# Why natural occupations fall as $k^{-8/3}$: comments on the cusp tail

**Conventions.** Atomic units are used. $\Psi(\mathbf r_1,\mathbf r_2)$ is the real, normalised spatial function of two electrons, symmetric for a singlet. Its Schmidt form is
$$\Psi(\mathbf r_1,\mathbf r_2)=\sum_k c_k\,\varphi_k(\mathbf r_1)\varphi_k(\mathbf r_2),\qquad |c_1|\ge|c_2|\ge\dots$$
with orthonormal $\varphi_k$. The spin-summed one-particle density matrix $\gamma(\mathbf r,\mathbf r')=2\int\Psi(\mathbf r,\mathbf r_2)\Psi(\mathbf r',\mathbf r_2)\,d^3r_2$ then has the eigenvalues $n_k=2c_k^2$, with sum 2. Degenerate orbitals are counted one by one. The coalescence amplitude is $g(\mathbf r)=\Psi(\mathbf r,\mathbf r)$, and the on-top pair density, normalised to one pair, is $P=g^2$.

The line under comment is
$$n_k\sim C\,k^{-8/3},\qquad C^{3/8}\propto\int P(\mathbf r)^{3/8}\,d^3r .$$

The $|c_k|$ are the singular values $s_k$ of the integral operator with kernel $\Psi$. The question is therefore how fast the singular values of a kernel with a kink on its diagonal decay.

## Comment 1, at "the cusp term is $r_{12}/2$"

**Problem.** Let $\mathbf r=\mathbf r_1-\mathbf r_2$ and $r=|\mathbf r|$. Away from the nuclei, let $\Psi$ start with $r^lY_{lm}(\hat{\mathbf r})(1+ar)$ at small $r$. Find $a$, and say which part is not smooth.

**Solution.** The relative motion has reduced mass $\tfrac12$, so the Schrödinger equation contains $-\nabla_r^2+1/r$. The function $r^lY_{lm}$ is harmonic. The next term gives
$$\nabla^2\!\left(r^{l+1}Y_{lm}\right)=\left[(l+1)(l+2)-l(l+1)\right]r^{l-1}Y_{lm}=2(l+1)\,r^{l-1}Y_{lm}.$$
The repulsion acting on the leading term gives $r^{l-1}Y_{lm}$. Nothing else is of this order, so the two must cancel:
$$-2(l+1)a+1=0,\qquad a=\frac{1}{2(l+1)} .$$

For $l=0$ this is $g\,(1+r/2)$; for $l=1$ it is $\mathbf a\cdot\mathbf r\,(1+r/4)$. The leading term $r^lY_{lm}$ is a polynomial in the components of $\mathbf r$ and hence smooth. The correction is that polynomial times $r=\sqrt{x^2+y^2+z^2}$, which has a kink at the origin. The singular part is thus homogeneous of degree 1 for $l=0$ and of degree 2 for $l=1$.

## Comment 2, at "the rest of $\Psi$ does not matter"

**Problem.** Let $k^{4/3}s_k(A)\to L$ and $k^{4/3}s_k(B)\to0$. Show that $k^{4/3}s_k(A+B)\to L$.

**Solution.** Ky Fan's inequality for compact operators reads
$$s_{j+m-1}(A+B)\le s_j(A)+s_m(B).$$
Choose $0<\varepsilon<1$, let $j$ be $(1-\varepsilon)k$ rounded up, and let $m=k-j+1$. Then $m\ge\varepsilon k$, and
$$k^{4/3}s_k(A+B)\le\left(\frac kj\right)^{4/3}j^{4/3}s_j(A)+\varepsilon^{-4/3}\,m^{4/3}s_m(B).$$
As $k\to\infty$ the last term vanishes, so the upper limit is at most $(1-\varepsilon)^{-4/3}L$. Letting $\varepsilon\to0$ gives at most $L$.

For the lower limit, write $A=(A+B)-B$ and take the inequality at index $k$ again:
$$k^{4/3}s_k(A)\le\left(\frac kj\right)^{4/3}j^{4/3}s_j(A+B)+\varepsilon^{-4/3}\,m^{4/3}s_m(B).$$
Let $k$ run so that $j$ follows a sequence on which $j^{4/3}s_j(A+B)$ reaches its lower limit. That limit is then at least $(1-\varepsilon)^{4/3}L$, and $\varepsilon\to0$ completes the proof.

A determinant, or any finite sum of orbital products, has finite rank. Added to the cusp part, it can change individual occupations but not the coefficient of the tail.

## Comment 3, at "a kink in $r$ is a power in $p$"

**Problem.** Find the Fourier transform of $r$ at $\mathbf p\ne0$, and show that a short-range cut-off $e^{-\mu r}$ leaves its large-$p$ form unchanged.

**Solution.** The angular integration leaves
$$\int r\,e^{-\mu r}e^{-i\mathbf p\cdot\mathbf r}\,d^3r=\frac{4\pi}{p}\int_0^\infty r^2e^{-\mu r}\sin(pr)\,dr=\frac{4\pi}{p}\,\mathrm{Im}\,\frac{2}{(\mu-ip)^3}=\frac{8\pi(3\mu^2-p^2)}{(\mu^2+p^2)^3}.$$
For $\mu\to0$ at fixed $p$ this becomes $-8\pi/p^4$. For $p\to\infty$ at fixed $\mu$ the leading term is the same. The cusp term $g\,r/2$ therefore has the symbol
$$\sigma(\mathbf r,\mathbf p)=-\frac{4\pi g(\mathbf r)}{p^4}.$$

## Comment 4, at "count the cells of phase space"

The step from symbol to singular values is the Birman–Solomyak law. Let a kernel be localised in space, with a leading diagonal singularity $h(\mathbf r,\mathbf r-\mathbf r')$ that is homogeneous of degree 1 and even, or of degree 2 and odd, in its second argument. Let $h$ be smooth away from the diagonal, with smooth, exponentially decaying coefficients, and let the remainder have singular values of faster decay. With $\sigma$ the Fourier transform of $h$ in its second argument, the number of singular values above $s$ obeys, as $s\to0$,
$$N(s)\sim\frac{1}{(2\pi)^3}\,\mathrm{vol}\{(\mathbf r,\mathbf p):|\sigma(\mathbf r,\mathbf p)|>s\}.$$
For degree 1 it also covers finite sums of $a_i(\mathbf r)\,u(|\mathbf r-\mathbf r'|)\,b_i(\mathbf r')$ with $1s$ exponentials $a_i,b_i$ and a short-range $u$ that is linear at the origin.

**Problem.** Check exponent and constant on a solvable kernel: the chord distance $d=2\sin(\theta/2)$ between two points at angle $\theta$ on the unit sphere $S^3$, a closed three-dimensional space of volume $2\pi^2$.

**Solution.** The kernel depends on $\theta$ alone, so its eigenfunctions are the hyperspherical harmonics of degree $n-1$, with multiplicity $n^2$, $n=1,2,\dots$ The Funk–Hecke formula gives
$$\lambda_n=\frac{4\pi}{n}\int_0^\pi2\sin\frac\theta2\,\sin(n\theta)\sin\theta\,d\theta .$$
Write $2\sin(n\theta)\sin\theta=\cos(n-1)\theta-\cos(n+1)\theta$ and use, for integer $m$,
$$\int_0^\pi\sin\frac\theta2\cos(m\theta)\,d\theta=-\frac{2}{4m^2-1}.$$
The difference of the two terms yields
$$\lambda_n=-\frac{8\pi}{\left(n^2-\frac14\right)\left(n^2-\frac94\right)} .$$

At large $n$ this is $-8\pi/n^4$, the symbol of Comment 3 with $p=n$. The direct count is
$$N(s)\sim\sum_{n<(8\pi/s)^{1/4}}n^2\sim\frac13\left(\frac{8\pi}{s}\right)^{3/4}.$$
The phase-space count is
$$\frac{2\pi^2}{(2\pi)^3}\cdot\frac{4\pi}{3}\left(\frac{8\pi}{s}\right)^{3/4}=\frac13\left(\frac{8\pi}{s}\right)^{3/4}.$$
They agree. The sign also carries information: $\lambda_1$ is positive and every later $\lambda_n$ is negative. Squaring the amplitudes to get occupations removes this sign.

## Comment 5, at "$C^{3/8}$ is proportional to an integral"

**Problem.** Derive $C$ for a singlet whose $g$ is not identically zero and whose kernel meets the conditions of Comment 4.

**Solution.** At each $\mathbf r$, the condition $4\pi|g|/p^4>s$ selects a ball of radius $(4\pi|g|/s)^{1/4}$ in $\mathbf p$. Hence
$$N(s)\sim\frac{1}{(2\pi)^3}\,\frac{4\pi}{3}\int\left(\frac{4\pi|g(\mathbf r)|}{s}\right)^{3/4}d^3r=\frac{J}{6\pi^2}\left(\frac{4\pi}{s}\right)^{3/4},$$
$$J=\int|g|^{3/4}d^3r=\int P^{3/8}d^3r .$$
Setting $N(s)=k$ and solving for $s=|c_k|$ gives
$$|c_k|\sim4\pi\left(\frac{J}{6\pi^2k}\right)^{4/3}.$$
With $n_k=2c_k^2$,
$$\boxed{\,n_k\sim C\,k^{-8/3},\qquad C=2(4\pi)^2\left(\frac{J}{6\pi^2}\right)^{8/3}}$$

The power $3/8$ has a simple origin. Volumes in $\mathbf p$ add over space, each volume scales as $|g|^{3/4}$, and $|g|=P^{1/2}$. What adds is therefore $C^{3/8}$, not $C$.

## Comment 6, at "parallel spins decay faster"

**Problem.** Let $\Psi$ be antisymmetric and start as $\mathbf a(\mathbf r)\cdot\mathbf r_{12}\,(1+r_{12}/4)$, with $\mathbf a$ smooth, exponentially decaying and not identically zero. Both spins are up, so $n_k=2s_k^2$ are spin-orbital occupations. Find their decay.

**Solution.** Multiplication by a component $x_j$ becomes $i\,\partial/\partial p_j$, so $x_jr$ has the transform
$$i\frac{\partial}{\partial p_j}\left(-\frac{8\pi}{p^4}\right)=4i\,\frac{8\pi p_j}{p^6}.$$
With the factor $\tfrac14$ and the angle $\vartheta$ between $\mathbf a$ and $\mathbf p$,
$$|\sigma|=\frac{8\pi|\mathbf a|\,|\cos\vartheta|}{p^5}.$$
The angular integral is $\int|\cos\vartheta|^{3/5}d\Omega=5\pi/2$. With $B=\int|\mathbf a|^{3/5}d^3r$,
$$N(s)\sim\frac{1}{(2\pi)^3}\cdot\frac13\cdot\frac{5\pi}{2}\left(\frac{8\pi}{s}\right)^{3/5}B=\frac56\,\frac{B}{8\pi^2}\left(\frac{8\pi}{s}\right)^{3/5}.$$
Solving $N(s)=k$ gives $s_k\propto k^{-5/3}$ and
$$n_k\sim2(8\pi)^2\left(\frac56\,\frac{B}{8\pi^2}\right)^{10/3}k^{-10/3}.$$
One more degree of homogeneity costs one more power of $p$, hence $k^{-1/3}$ in the amplitude and $k^{-2/3}$ in the occupation.

## Comment 7, at "apply it to H$_2$"

**Problem.** Compare the tail of singlet H$_2$ at a compact geometry, which stands for equilibrium, with that at a stretched one. Use a model with a Heitler–London reference and a cusp factor:
$$\Psi=\Phi\,[1+u(r_{12})],\qquad\Phi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},\qquad u(r)=\frac r2(1-cr)e^{-\mu r}.$$
Here $a,b=\sqrt{\zeta^3/\pi}\,e^{-\zeta r_{a,b}}$ are $1s$ orbitals on the two nuclei, with assumed exponent $\zeta=$ 1. The assumed bond lengths are $R=$ 1.4 bohr and $R=$ 5 bohr.

**Solution.** *Normalisation.* The constant $c$ can be chosen so that $\Psi$ keeps the norm of $\Phi$. For large $\mu$ the change of norm is governed by
$$\int_0^\infty r^3(1-cr)e^{-\mu r}dr=\frac{6(\mu-4c)}{\mu^5},$$
which changes sign at $c=\mu/4$. With $c$ of order $\mu$, the term in $u^2$ is smaller by one power of $\mu$. A root $c$ therefore exists for sufficiently large $\mu$.

*Coalescence amplitude.* Since $u(0)=0$ and $u'(0)=\tfrac12$, the cusp is that of Comment 1. The values of $\mu$ and $c$ drop out of the tail, and
$$g=\sqrt{\frac{2}{1+S^2}}\,\frac{\zeta^3}{\pi}\,e^{-\zeta(r_a+r_b)} .$$

*The integral.* In spheroidal coordinates $\xi=(r_a+r_b)/R$, $\eta=(r_a-r_b)/R$, the volume element is $(R^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi$. For any $\kappa>0$ this gives
$$\int e^{-\kappa(r_a+r_b)}d^3r=\frac{\pi}{\kappa^3}f(\kappa R),\qquad f(x)=e^{-x}\left(1+x+\frac{x^2}{3}\right).$$
With $\kappa=\zeta$ it yields the overlap $S=f(\zeta R)$. With $\kappa=3\zeta/4$ it yields
$$J=\left(\sqrt{\frac{2}{1+S^2}}\,\frac{\zeta^3}{\pi}\right)^{3/4}\pi\left(\frac{4}{3\zeta}\right)^3f\!\left(\frac{3\zeta R}{4}\right).$$

*The reference.* In the normalised orbitals $\sigma_g\propto a+b$ and $\sigma_u\propto a-b$, the numerator of $\Phi$ is $(1+S)\sigma_g\sigma_g-(1-S)\sigma_u\sigma_u$. The occupation of $\sigma_u$ in $\Phi$ alone is thus $n_u^\Phi=(1-S)^2/(1+S^2)$.

| Model quantity | Compact | Stretched |
|---|---|---|
| $R$ (bohr) | 1.4 | 5 |
| $S$ | 0.753 | 0.0966 |
| $n_u^\Phi$ | 0.0390 | 0.809 |
| $J$ (atomic units) | 2.93 | 0.905 |
| $C$ | 0.104 | 0.00454 |
| $Ck^{-8/3}$ at $k=$ 100 | 4.82 × 10⁻⁷ | 2.11 × 10⁻⁸ |

Stretching moves $n_u^\Phi$ and $C$ in opposite directions. The occupation $n_u^\Phi$ rises because the bond becomes a pair of singly occupied atoms. The coefficient $C$ falls by a factor of 22.8 because the electrons meet less often.

Do $n_u^\Phi$ and $C$ move in opposite directions all the way from the compact to the stretched geometry? The plot shows both on a logarithmic scale against $R$, with $\zeta=$ 1 held fixed and the two bond lengths of the table marked. Between the marks $n_u^\Phi$ rises steadily and levels off towards 1, while $C$ falls steadily and ever more steeply.

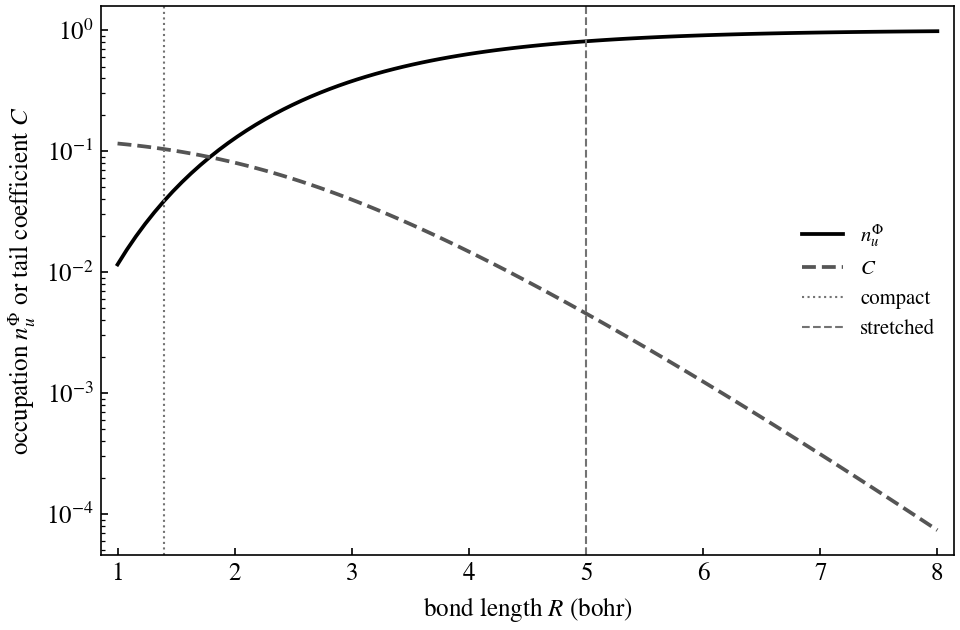

*Orbital count.* The occupation left beyond the first $K$ orbitals is
$$\sum_{k>K}n_k\sim\frac35\,C\,K^{-5/3}.$$
For a fixed remainder $\tau\to0$, the required number is $K\sim(3C/5\tau)^{3/5}$. The compact model molecule thus needs 6.53 times as many orbitals as the stretched one in this limit.

*Separated atoms.* For $R\to\infty$, $S\to0$ and $f(x)\sim x^2e^{-x}/3$, so $J\propto R^2e^{-3\zeta R/4}$ and
$$C\propto R^{16/3}e^{-2\zeta R}.$$
The exponent $-8/3$ holds at every finite $R$ of the model, while its coefficient vanishes exponentially as the atoms separate.